# Spin-correlated crystal field in terms of maximum spin

## 1. Premises and conventions

I want the matrix of a spin-dependent crystal field in the terms of highest spin of a configuration $l^n$, and in the terms of next-highest spin of the half-filled shell. I start from four premises.

**P1.** The states are antisymmetric states of $n$ electrons in one shell with $l\ge1$ and a single radial function. The shell has $N=2l+1$ orbitals and is half filled at $n=N$. Angular momenta are in units of $\hbar$, the total spin is $\mathbf S=\sum_i\mathbf s_i$, and spherical harmonics and coupling coefficients have Condon–Shortley phases.

**P2.** The one-electron field is

$$H_1=\sum_{k,q}B^k_q\,U^k_q,\qquad U^k_q=\sum_i C^{(k)}_q(i),\qquad C^{(k)}_q=\sqrt{\frac{4\pi}{2k+1}}\;Y_{kq},$$

with even $k$ in the range $0<k\le2l$ and $B^k_{-q}=(-1)^q(B^k_q)^*$, which makes $H_1$ Hermitian. I leave the spherical part $k=0$ out of the field.

**P3.** The spin-correlated field follows from the replacement $C^{(k)}_q(i)\to(1+c_k\,\mathbf s_i\cdot\mathbf S)\,C^{(k)}_q(i)$, with one real number $c_k$ for each rank:

$$H=\sum_{k,q}B^k_q\left(U^k_q+c_kW^k_q\right),\qquad W^k_q=\sum_i(\mathbf s_i\cdot\mathbf S)\,C^{(k)}_q(i).\tag{1}$$

Here $\mathbf S$ includes the spin of electron $i$ itself. This fixes the meaning of $B^k_q$: a lone electron, for which $\mathbf s\cdot\mathbf S=3/4$, feels the parameter $(1+\tfrac34c_k)B^k_q$.

**P4.** Terms are labelled by total orbital angular momentum $L$ and total spin $S$. By the diagonal splitting of a term I mean the differences between the eigenvalues of the block of $H$ inside that term, which is its splitting in first order.

The one-electron matrices that I need are

$$u^{kq}_{mm'}=\langle lm|C^{(k)}_q|lm'\rangle=(-1)^m(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l\\-m&q&m'\end{pmatrix}.\tag{2}$$

I drop the labels $k,q$ when a step holds for each pair. These matrices have two properties:

$$\operatorname{tr}u=0,\qquad u_{-m',-m}=(-1)^{m+m'}u_{mm'}.\tag{3}$$

The first holds because $\sum_m|Y_{lm}|^2$ is constant on the sphere, while $Y_{kq}$ integrates to zero for $k>0$. The second follows on putting $Y_{l,-m}=(-1)^mY_{lm}^*$ into the integral that defines $u_{-m',-m}$.

## 2. Symmetry of the new operator

Separating the term $j=i$ in $\mathbf s_i\cdot\mathbf S=\sum_j\mathbf s_i\cdot\mathbf s_j$ gives

$$W=\tfrac34\,U+\sum_{i\ne j}(\mathbf s_i\cdot\mathbf s_j)\,C(i),\tag{4}$$

where the sum runs over ordered pairs. So $W$ contains a two-electron operator: the field on electron $i$ depends on how its spin is coupled to each of the others.

The sum in (1) is symmetric in the electron labels, so $W$ takes antisymmetric states into antisymmetric states. The factor $\mathbf s_i\cdot\mathbf S$ is Hermitian and acts on spins, while $C(i)$ acts on angles. The two commute, and with real $c_k$ the operator $H$ is Hermitian.

The spin factor commutes with the orbital angular momentum $\mathbf L$. Hence $W^k_q$ is an orbital tensor of the same rank and component as $U^k_q$, and $H$ keeps every rotational symmetry of $H_1$.

The spin factor is also a scalar under a joint rotation of all spins, so $[\mathbf S,W]=0$, and likewise $[\mathbf S,U]=0$. By the Wigner–Eckart theorem for a scalar, $H$ is diagonal in $S$ and $M_S$, and its elements do not depend on $M_S$. I may therefore evaluate everything between states with $M_S=S$. I call these top states; they are the states annihilated by $S_+=S_x+iS_y$.

## 3. Reduction to a one-electron operator between top states

I define a vector in spin space,

$$\mathbf V=\sum_i\mathbf s_i\,C(i).$$

Its components obey $[S_a,V_b]=i\sum_c\epsilon_{abc}V_c$, because each $\mathbf s_i$ does and $C(i)$ commutes with all spins. In particular $[S_a,V_a]=0$ for each Cartesian component, so $W=\mathbf V\cdot\mathbf S=\mathbf S\cdot\mathbf V$. With $V_\pm=V_x\pm iV_y$ this reads

$$W=S_zV_z+\tfrac12\left(S_+V_-+S_-V_+\right).$$

The same commutation rules give $\tfrac12[S_+,V_-]=V_z$. I use this to move $S_+$ to the right:

$$W=V_z\,(S_z+1)+\tfrac12\left(V_-S_++S_-V_+\right).\tag{5}$$

Now I take two top states $\psi$ and $\psi'$ of the same spin $S$. The term $V_-S_+$ vanishes on $|\psi\rangle$. The term $S_-V_+$ vanishes against $\langle\psi'|$, since $\langle\psi'|S_-$ is the adjoint of $S_+|\psi'\rangle=0$. What remains is

$$\langle\psi'|W|\psi\rangle=(S+1)\,\langle\psi'|V_z|\psi\rangle .$$

To evaluate $V_z$, I introduce fermion operators $a^\dagger_{m\sigma}$ and $a_{m\sigma}$ for the orbital $m$ with spin $\sigma$, and split $U$ by spin direction:

$$U_\sigma=\sum_{m,m'}u_{mm'}\,a^\dagger_{m\sigma}a_{m'\sigma},\qquad U=U_\uparrow+U_\downarrow,\qquad V_z=\tfrac12\left(U_\uparrow-U_\downarrow\right).$$

Between top states of spin $S$, I then have

$$W=\frac{S+1}{2}\left(U_\uparrow-U_\downarrow\right),\tag{6}$$

and the whole field becomes

$$H=\sum_{k,q}B^k_q\left[\left(1+c_k\frac{S+1}{2}\right)U^k_{q\uparrow}+\left(1-c_k\frac{S+1}{2}\right)U^k_{q\downarrow}\right].\tag{7}$$

Equation (7) holds for every spin that the configuration contains. In a top state the majority-spin electrons and the minority-spin electrons move in two one-electron fields, whose parameters differ by $c_k(S+1)B^k_q$. On top states that every $U^k_{q\uparrow}$ annihilates, or that every $U^k_{q\downarrow}$ annihilates, the field is $H_1$ rescaled rank by rank.

## 4. Terms of maximum spin

**Less than half filled, $n<N$.** The largest $M_S$ is reached with all spins up, so the maximum spin is $S=n/2$. Every top state of this spin is a combination of determinants without a spin-down electron. Each term of $U_\downarrow$ begins by removing such an electron, so $U_\downarrow$ gives zero and $U=U_\uparrow$. Equation (6) becomes

$$W=+\frac{S+1}{2}\,U.$$

**More than half filled, $n>N$.** The Pauli principle admits at most $N$ spin-up electrons. The largest $M_S$ has these $N$ together with $n-N$ spin-down electrons, so the maximum spin is $S=N-n/2$. Every top state of this spin has a full spin-up subshell. The terms of $U_\uparrow$ with $m\ne m'$ would put an electron into an occupied spin orbital, and give zero. The terms with $m=m'$ add up to $\operatorname{tr}u$, which is zero by (3). Thus $U=U_\downarrow$, and (6) becomes

$$W=-\frac{S+1}{2}\,U.$$

By Section 2 both relations extend from the top states to all $M_S$. Putting them into (1), I obtain the rescaling law. Among the states of maximum spin, $H$ equals $H_1$ with $B^k_q$ replaced by

$$\boxed{\;\tilde B^k_q=B^k_q\times\begin{cases}1+c_k\,\dfrac{S+1}{2},&n<2l+1,\\ 1-c_k\,\dfrac{S+1}{2},&n>2l+1.\end{cases}\;}\tag{8}$$

If I write the factor as $1+\kappa_nc_k$ and insert the two values of $S$, I get $\kappa_n=(n+2)/4$ below half filling and $\kappa_n=n/4-(N+1)/2$ above it. For the f shell:

| $n$ | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|
| $S$, for $n$ and for $14-n$ | 1/2 | 1 | 3/2 | 2 | 5/2 | 3 |
| $\kappa_n$ | 3/4 | 1 | 5/4 | 3/2 | 7/4 | 2 |
| $\kappa_{14-n}$ | −3/4 | −1 | −5/4 | −3/2 | −7/4 | −2 |

I draw three consequences.

First, the derivation made no use of $L$. Equation (8) holds inside the Hund term, inside each other term of the same spin, and between any two of them. Since $H$ has no elements between different spins, (8) describes the full action of the field on the maximum-spin states of $l^n$, including the mixing of these terms with one another.

Second, the factor does not depend on $q$, so ratios of parameters of the same rank are unchanged. The maximum-spin states of a single ion depend on $B^k_q$ and $c_k$ through the product $\tilde B^k_q$, and their energies cannot separate the two.

Third, $|\kappa_n|$ is largest at $n=N\mp1$, where $S=l$, and $\kappa_n$ changes sign between these two configurations. For fixed $B^k_q$ and $c_k$,

$$\tilde B^k_q(N-1)-\tilde B^k_q(N+1)=(l+1)\,c_kB^k_q .$$

## 5. A check from the two-electron form

I check the sign in (8) by a route that does not use (5). I take $q=0$, so that $u$ is diagonal with elements $u_m$, and a single determinant of spin orbitals $a=(m_a,\sigma_a)$ with $\sigma_a=\pm\tfrac12$. The Slater–Condon rules applied to (4) give three contributions to the expectation value.

The one-electron part is $\tfrac34\sum_au_{m_a}$.

The direct part of the pair sum is $\sum_{a\ne b}u_{m_a}\sigma_a\sigma_b$. Since $\sum_{b\ne a}\sigma_b=M_S-\sigma_a$ and $\sigma_a^2=\tfrac14$, it equals $M_S\sum_au_{m_a}\sigma_a-\tfrac14\sum_au_{m_a}$.

The exchange part contains the orbital overlap $\langle m_b|m_a\rangle$ for the second electron, so it requires $m_a=m_b$ and hence opposite spins. Its spin factor is $\langle\uparrow\downarrow|\mathbf s_1\cdot\mathbf s_2|\downarrow\uparrow\rangle=\tfrac12$. Each doubly occupied orbital supplies two ordered pairs, and with the exchange sign it contributes $-u_m$.

The sum of the three is

$$\langle W\rangle=\tfrac12\sum_au_{m_a}+M_S\sum_au_{m_a}\sigma_a-\sum_{m\ \text{doubly occupied}}u_m.\tag{9}$$

For $n<N$ with all spins up, the last sum is empty and $\langle W\rangle=\left(\tfrac12+\tfrac S2\right)\langle U\rangle$. For $n>N$ with the spin-up subshell full, that subshell drops out of the first two sums by (3), and the doubly occupied orbitals are those of the spin-down electrons. Then $\langle W\rangle=\left(\tfrac12-\tfrac S2-1\right)\langle U\rangle=-\tfrac12(S+1)\langle U\rangle$. Both values agree with (8).

## 6. The two neighbours of the half-filled shell

Equation (8) compares $H$ with $H_1$ in one configuration. To compare $n=N-1$ with $n=N+1$, I also need the matrix of $U$ in each. Let $|F\rangle$ be the determinant with all $N$ spin-up orbitals filled and no spin-down electron. It has $S=N/2$, and it has $L=0$ because each component of $\mathbf L$ acts on it as the trace of a traceless matrix.

For $n=N+1$ the top states of maximum spin are $a^\dagger_{m\downarrow}|F\rangle$. In this basis $\mathbf L$ has the one-electron matrices $\mathbf l$, and $U$ has the matrix $+u$.

For $n=N-1$ I choose the hole states

$$|\bar m\rangle=(-1)^m\,a_{-m\uparrow}|F\rangle .$$

Let $\hat x=\sum x_{\mu\nu}a^\dagger_{\mu\uparrow}a_{\nu\uparrow}$ be any one-electron operator with a traceless matrix $x$. Then $\hat x|F\rangle=0$ and $[\hat x,a_{\mu\uparrow}]=-\sum_\nu x_{\mu\nu}a_{\nu\uparrow}$, from which

$$\langle\bar m|\hat x|\bar m'\rangle=-(-1)^{m+m'}x_{-m',-m}.\tag{10}$$

The standard matrices of $l_z$ and $l_\pm$ satisfy $x_{-m',-m}=-(-1)^{m+m'}x_{mm'}$. So (10) gives $\mathbf L$ the matrices $+\mathbf l$, and the hole states form a standard multiplet with $L=l$. The matrix $u$ obeys (3), with the opposite sign, so $U$ has the matrix $-u$.

Each of the two configurations therefore has a single term of maximum spin, with $L=S=l$. With (8), the orbital matrices of the field in these terms are

$$H_{N-1}=-\sum_{k,q}\left(1+\frac{l+1}{2}c_k\right)B^k_q\,u^{kq},\qquad H_{N+1}=+\sum_{k,q}\left(1-\frac{l+1}{2}c_k\right)B^k_q\,u^{kq}.\tag{11}$$

For $c_k=0$ and equal $B^k_q$ the two matrices are negatives of each other, and the two level patterns are mirror images. A nonzero $c_k$ changes their relative size, rank by rank.

## 7. The half-filled shell

At $n=N$ the top state of maximum spin is $|F\rangle$ itself. Both $U_\uparrow$ and $U_\downarrow$ annihilate it, so $H$ vanishes on this term for any $c_k$. For a diagonal splitting I must go to the next spin, $S=N/2-1=l-\tfrac12$.

The states with $M_S=N/2-1$ have one hole in the spin-up subshell and one spin-down electron:

$$|m_1,m_2\rangle=a^\dagger_{m_2\downarrow}|\bar m_1\rangle .$$

By Section 6 they transform as the product of two angular momenta $l$. Coupling them gives each of $L=0,1,\dots,2l$ once:

$$|LM\rangle=\sum_{m_1,m_2}\langle l\,m_1\,l\,m_2|LM\rangle\,|m_1,m_2\rangle .$$

The state with $L=0$ is proportional to $S_-|F\rangle$ and belongs to the maximum-spin term. For $L\ge1$, the vector $S_+|LM\rangle$ would have $M_S=N/2$ and the same $L$. The space with $M_S=N/2$ is spanned by $|F\rangle$, which has $L=0$, so $S_+|LM\rangle=0$. The states with $L=1,\dots,2l$ are thus the top states of spin $l-\tfrac12$, and (6) applies to them. For $f^7$ they are the sextets $^6P$, $^6D$, $^6F$, $^6G$, $^6H$ and $^6I$.

In the product basis, $U_\uparrow$ acts on the hole and $U_\downarrow$ on the electron:

$$U_\uparrow=-\,u\otimes1,\qquad U_\downarrow=1\otimes u\equiv X .$$

Interchanging $m_1$ and $m_2$ turns $1\otimes u$ into $u\otimes1$. It also multiplies the coupling coefficient by $(-1)^{2l-L}=(-1)^L$. Hence

$$\langle LM|U_\uparrow|L'M'\rangle=-(-1)^{L+L'}\langle LM|X|L'M'\rangle .$$

I form the sum $U_\uparrow+U_\downarrow$ and the difference in (6):

$$\langle LM|U|L'M'\rangle=\left[1-(-1)^{L+L'}\right]\langle LM|X|L'M'\rangle,$$

$$\langle LM|W|L'M'\rangle=-\frac{S+1}{2}\left[1+(-1)^{L+L'}\right]\langle LM|X|L'M'\rangle .$$

The one-electron field vanishes between these terms when $L+L'$ is even, and the spin-correlated part vanishes when $L+L'$ is odd. Inside a term, $L=L'$, the hole and the electron cancel in $U$ and add in $W$. With $S+1=l+\tfrac12$ the diagonal blocks are

$$\boxed{\;H_1=0,\qquad H=-\left(l+\tfrac12\right)\sum_{k,q}c_kB^k_q\,X^k_q\;}\qquad\left(n=2l+1,\ S=l-\tfrac12\right).\tag{12}$$

The Wigner–Eckart theorem and the recoupling formula for an operator on one of two coupled angular momenta give, for even $k$,

$$\langle LM|X^k_q|LM'\rangle=(-1)^{M}(2\cdot L+1)\begin{pmatrix}L&k&L\\-M&q&M'\end{pmatrix}\begin{Bmatrix}L&L&k\\l&l&l\end{Bmatrix}\langle l\|C^{(k)}\|l\rangle,$$

where $\langle l\|C^{(k)}\|l\rangle=(-1)^l(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}$.

It remains to show that (12) does split a term. I take $L=M=2l$, which is the single determinant $m_1=m_2=l$. There $\langle X^k_0\rangle=u^{k0}_{ll}$ and $\langle W^k_0\rangle=-(S+1)\,u^{k0}_{ll}$. Equation (9) confirms this, since its three terms are $0$, $-S\,u^{k0}_{ll}$ and $-u^{k0}_{ll}$.

The element $u^{k0}_{ll}$ is nonzero for each even $k\le2l$. In (2), the $3j$ symbol with zero projections is nonzero for such $k$, and the other is

$$\begin{pmatrix}l&k&l\\-l&0&l\end{pmatrix}=\frac{(2l)!}{\sqrt{(2l-k)!\,(2l+k+1)!}} .$$

So each rank has a nonzero reduced element in the term $L=2l$. By the orthogonality of the $3j$ symbols, the matrices $X^k_q$ in this term are linearly independent and traceless. If any product $c_kB^k_q$ is nonzero, the block (12) is a nonzero traceless Hermitian matrix and has at least two different eigenvalues. The spin-correlated field thus splits a term that the one-electron field leaves degenerate in first order.

## 8. The $^7F$ terms of $f^6$ and $f^8$ in an octahedral field

For Eu³⁺ and Tb³⁺ in Cs₂NaLnCl₆ I set up a model with two further premises.

**P5.** The ions are the configurations $4f^6$ (Eu³⁺) and $4f^8$ (Tb³⁺), each at the centre of a regular octahedron with its fourfold axes along $x$, $y$ and $z$. The $c_k$ are the same for both ions. Levels carry the labels of the rotation group $O$.

**P6.** Spin–orbit coupling sorts each $^7F$ term into multiplets $|(LS)JM_J\rangle$ with $L=S=3$. I take the field to first order within each multiplet, without mixing of different $J$ or different terms.

The octahedral invariants of ranks 4 and 6 leave two parameters, $B_4\equiv B^4_0$ and $B_6\equiv B^6_0$; the second rank has no such invariant. Both matrices in (11) then take the form

$$h=\beta_4\left[u^{40}+\sqrt{\tfrac5{14}}\left(u^{44}+u^{4,-4}\right)\right]+\beta_6\left[u^{60}-\sqrt{\tfrac72}\left(u^{64}+u^{6,-4}\right)\right],$$

with the signed parameters

$$\beta_k(\mathrm{Eu})=-(1+2c_k)\,B_k(\mathrm{Eu}),\qquad\beta_k(\mathrm{Tb})=+(1-2c_k)\,B_k(\mathrm{Tb}).\tag{13}$$

The table lists the diagonal elements from (2), together with the weights $w_J(m)=\langle3\,m\,3\,{-m}|J\,0\rangle^2$ that I need for the multiplets.

| $m$ | 0 | ±1 | ±2 | ±3 |
|---|---|---|---|---|
| $33\,u^{40}_{mm}$ | 6 | 1 | −7 | 3 |
| 429 $u^{60}_{mm}$ | 100 | -75 | 30 | -5 |
| $84\,w_2(m)$ | 16 | 9 | 0 | 25 |
| $6\,w_3(m)$ | 0 | 1 | 1 | 1 |

Equation (2) also gives $u^{44}_{2,-2}=\frac{1}{33}\sqrt{70}$ and $u^{64}_{2,-2}=\frac{30}{429}\sqrt{14}$, so that $h_{2,-2}=\frac{5}{33}\beta_4-\frac{210}{429}\beta_6$.

An angular momentum 3 contains each of $A_2$, $T_1$ and $T_2$ once, so a state of definite symmetry is an eigenvector of $h$. The state $m=0$ belongs to $T_1$. The sum of the states $m=\pm2$ transforms as $z(x^2-y^2)$ and belongs to $T_2$, and their difference transforms as $xyz$ and belongs to $A_2$. The eigenvalues are $h_{00}$, $h_{22}+h_{2,-2}$ and $h_{22}-h_{2,-2}$:

$$\varepsilon(T_1)=\frac{6\beta_4}{33}+\frac{100\beta_6}{429},\qquad\varepsilon(T_2)=-\frac{2\beta_4}{33}-\frac{180\beta_6}{429},\qquad\varepsilon(A_2)=-\frac{12\beta_4}{33}+\frac{240\beta_6}{429}.$$

The field acts on the orbital factor of $|(LS)JM_J\rangle$, so the diagonal element of $u^{k0}$ in the state $M_J=0$ is $\sum_mw_J(m)\,u^{k0}_{mm}$. The components $q=\pm4$ have no diagonal elements. The trace of a tensor of rank $k>0$ over a multiplet vanishes, so the energies $\mathcal E$ below are measured from the centre of each multiplet.

**The multiplet $J=2$.** It contains $E$ and $T_2$, and the state $M_J=0$ belongs to $E$. The weighted sum is $\frac{2}{21}$ for rank 4 and zero for rank 6. The zero trace, $2\mathcal E(E)+3\mathcal E(T_2)=0$, supplies the other level:

$$\mathcal E(E)=\frac{2}{21}\beta_4,\qquad\mathcal E(T_2)=-\frac{4}{63}\beta_4,\qquad\Delta_4\equiv\mathcal E(E)-\mathcal E(T_2)=\frac{10}{63}\beta_4.\tag{14}$$

**The multiplet $J=3$.** By the Wigner–Eckart theorem, the matrices of each rank are proportional to those of $l=3$. The weighted sums are $-\frac{1}{33}$ for rank 4 and $-\frac{1}{3}\cdot\frac{50}{429}$ for rank 6, and each is $-\tfrac16$ of the corresponding $u^{k0}_{00}$. Hence

$$\mathcal E(\Gamma)=-\tfrac16\,\varepsilon(\Gamma),\qquad\Delta_6\equiv5\mathcal E(T_1)-9\mathcal E(T_2)+4\mathcal E(A_2)=-\frac{140}{117}\beta_6,\tag{15}$$

where $\Gamma$ is $T_1$, $T_2$ or $A_2$, and I chose the combination $\Delta_6$ so that $\beta_4$ cancels.

Each $\Delta_k$ is proportional to one $\beta_k$, with the same coefficient for both ions. For nonzero $\Delta_k(\mathrm{Eu})$ and with $r_k=B_k(\mathrm{Tb})/B_k(\mathrm{Eu})$, equation (13) gives

$$\rho_k\equiv-\frac{\Delta_k(\mathrm{Tb})}{\Delta_k(\mathrm{Eu})}=r_k\,\frac{1-2c_k}{1+2c_k},\qquad c_k=\frac{r_k-\rho_k}{2(r_k+\rho_k)}.\tag{16}$$

The two ions together determine $c_k$ once a nonzero $r_k$ is specified.

The $^6D$ term of $f^7$ is built from two angular momenta $l=3$ coupled to $L=2$, with the same weights $w_2(m)$ as the multiplet $J=2$. By (12), I get its diagonal orbital splitting, without spin–orbit coupling, by putting $\beta_4=-\tfrac72c_4B_4$ into (14):

$$\Delta(^6D)=\mathcal E(E)-\mathcal E(T_2)=-\tfrac59\,c_4B_4.\tag{17}$$

## 9. Numerical illustration

I quote energies as wave numbers. For the model octahedron I assume $B_4$ = 2000 cm⁻¹ and $B_6$ = 250 cm⁻¹ for both ions, so that $r_4=r_6=1$, and I assume $c_4$ = 0.05 and $c_6$ = 0.15. All the results below belong to this model and rest on these four assumed values.

Equation (13) gives $\beta_4$ = -2200 cm⁻¹ and $\beta_6$ = -325 cm⁻¹ for Eu³⁺. For Tb³⁺ it gives $\beta_4$ = 1800 cm⁻¹ and $\beta_6$ = 175 cm⁻¹. The levels from (14) and (15), in cm⁻¹ from the centre of each multiplet, are:

| Level | Eu³⁺, $c_k=0$ | Eu³⁺, with $c_k$ | Tb³⁺, $c_k=0$ | Tb³⁺, with $c_k$ |
|---|---|---|---|---|
| $^7F_2$, $E$ | -190.5 | -209.5 | 190.5 | 171.4 |
| $^7F_2$, $T_2$ | 127.0 | 139.7 | -127.0 | -114.3 |
| $^7F_3$, $T_1$ | 70.3 | 79.3 | -70.3 | -61.3 |
| $^7F_3$, $T_2$ | -37.7 | -44.9 | 37.7 | 30.4 |
| $^7F_3$, $A_2$ | -97.9 | -103.0 | 97.9 | 92.8 |

Without spin correlation the two ions are mirror images, and the $^7F_2$ splitting has the magnitude 317.5 cm⁻¹ in both. With it, the magnitude grows in Eu³⁺, where $\Delta_4$ = -349.2 cm⁻¹, and shrinks in Tb³⁺, where $\Delta_4$ = 285.7 cm⁻¹. The rank-6 combination $\Delta_6$ is 388.9 cm⁻¹ in Eu³⁺ and -209.4 cm⁻¹ in Tb³⁺. The ratios are $\rho_4$ = 0.818 and $\rho_6$ = 0.538, and (16) with $r_k=1$ returns the assumed $c_k$.

By (13), a purely one-electron field would produce the same $^7F$ levels if its parameters were $|\beta_k|$ for each ion, falling from Eu³⁺ to Tb³⁺ by the factors $\rho_4$ and $\rho_6$. The two descriptions differ in the half-filled shell. For an $f^7$ ion in the same model octahedron, (17) gives $\Delta(^6D)$ = -55.6 cm⁻¹, with $E$ below $T_2$, whereas by (12) the diagonal splitting of this term is zero for every one-electron field.

How does the spin correlation change the splittings below, at and above half filling? I plot the magnitude of $\mathcal E(E)-\mathcal E(T_2)$ against $c_4$ at fixed $B_4$ = 2000 cm⁻¹, from (13) and (14) for the $^7F_2$ multiplets of Eu³⁺ and Tb³⁺ and from (17) for the $^6D$ term of $f^7$. The two $^7F_2$ splittings leave their common value of 317.5 cm⁻¹ with equal and opposite slopes, while the $^6D$ splitting starts from zero and grows in proportion to $c_4$.

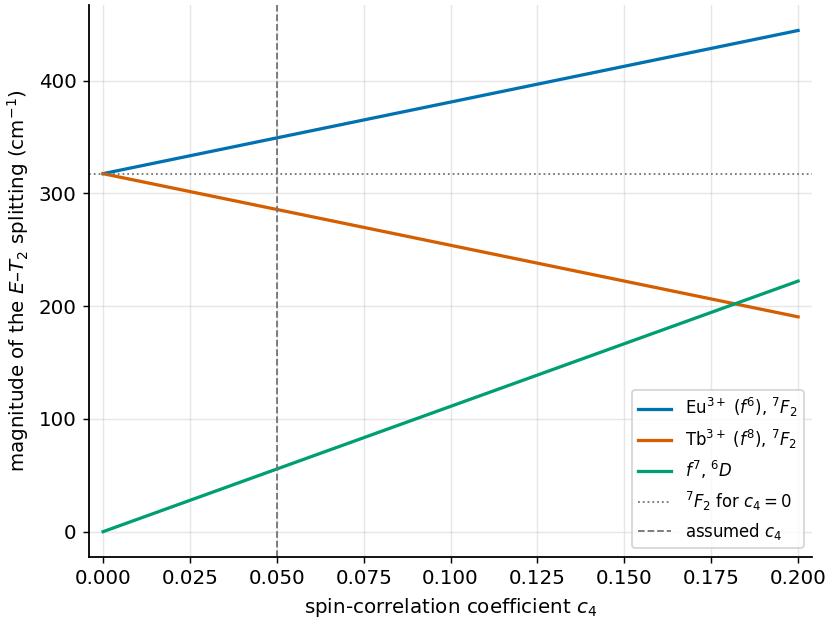

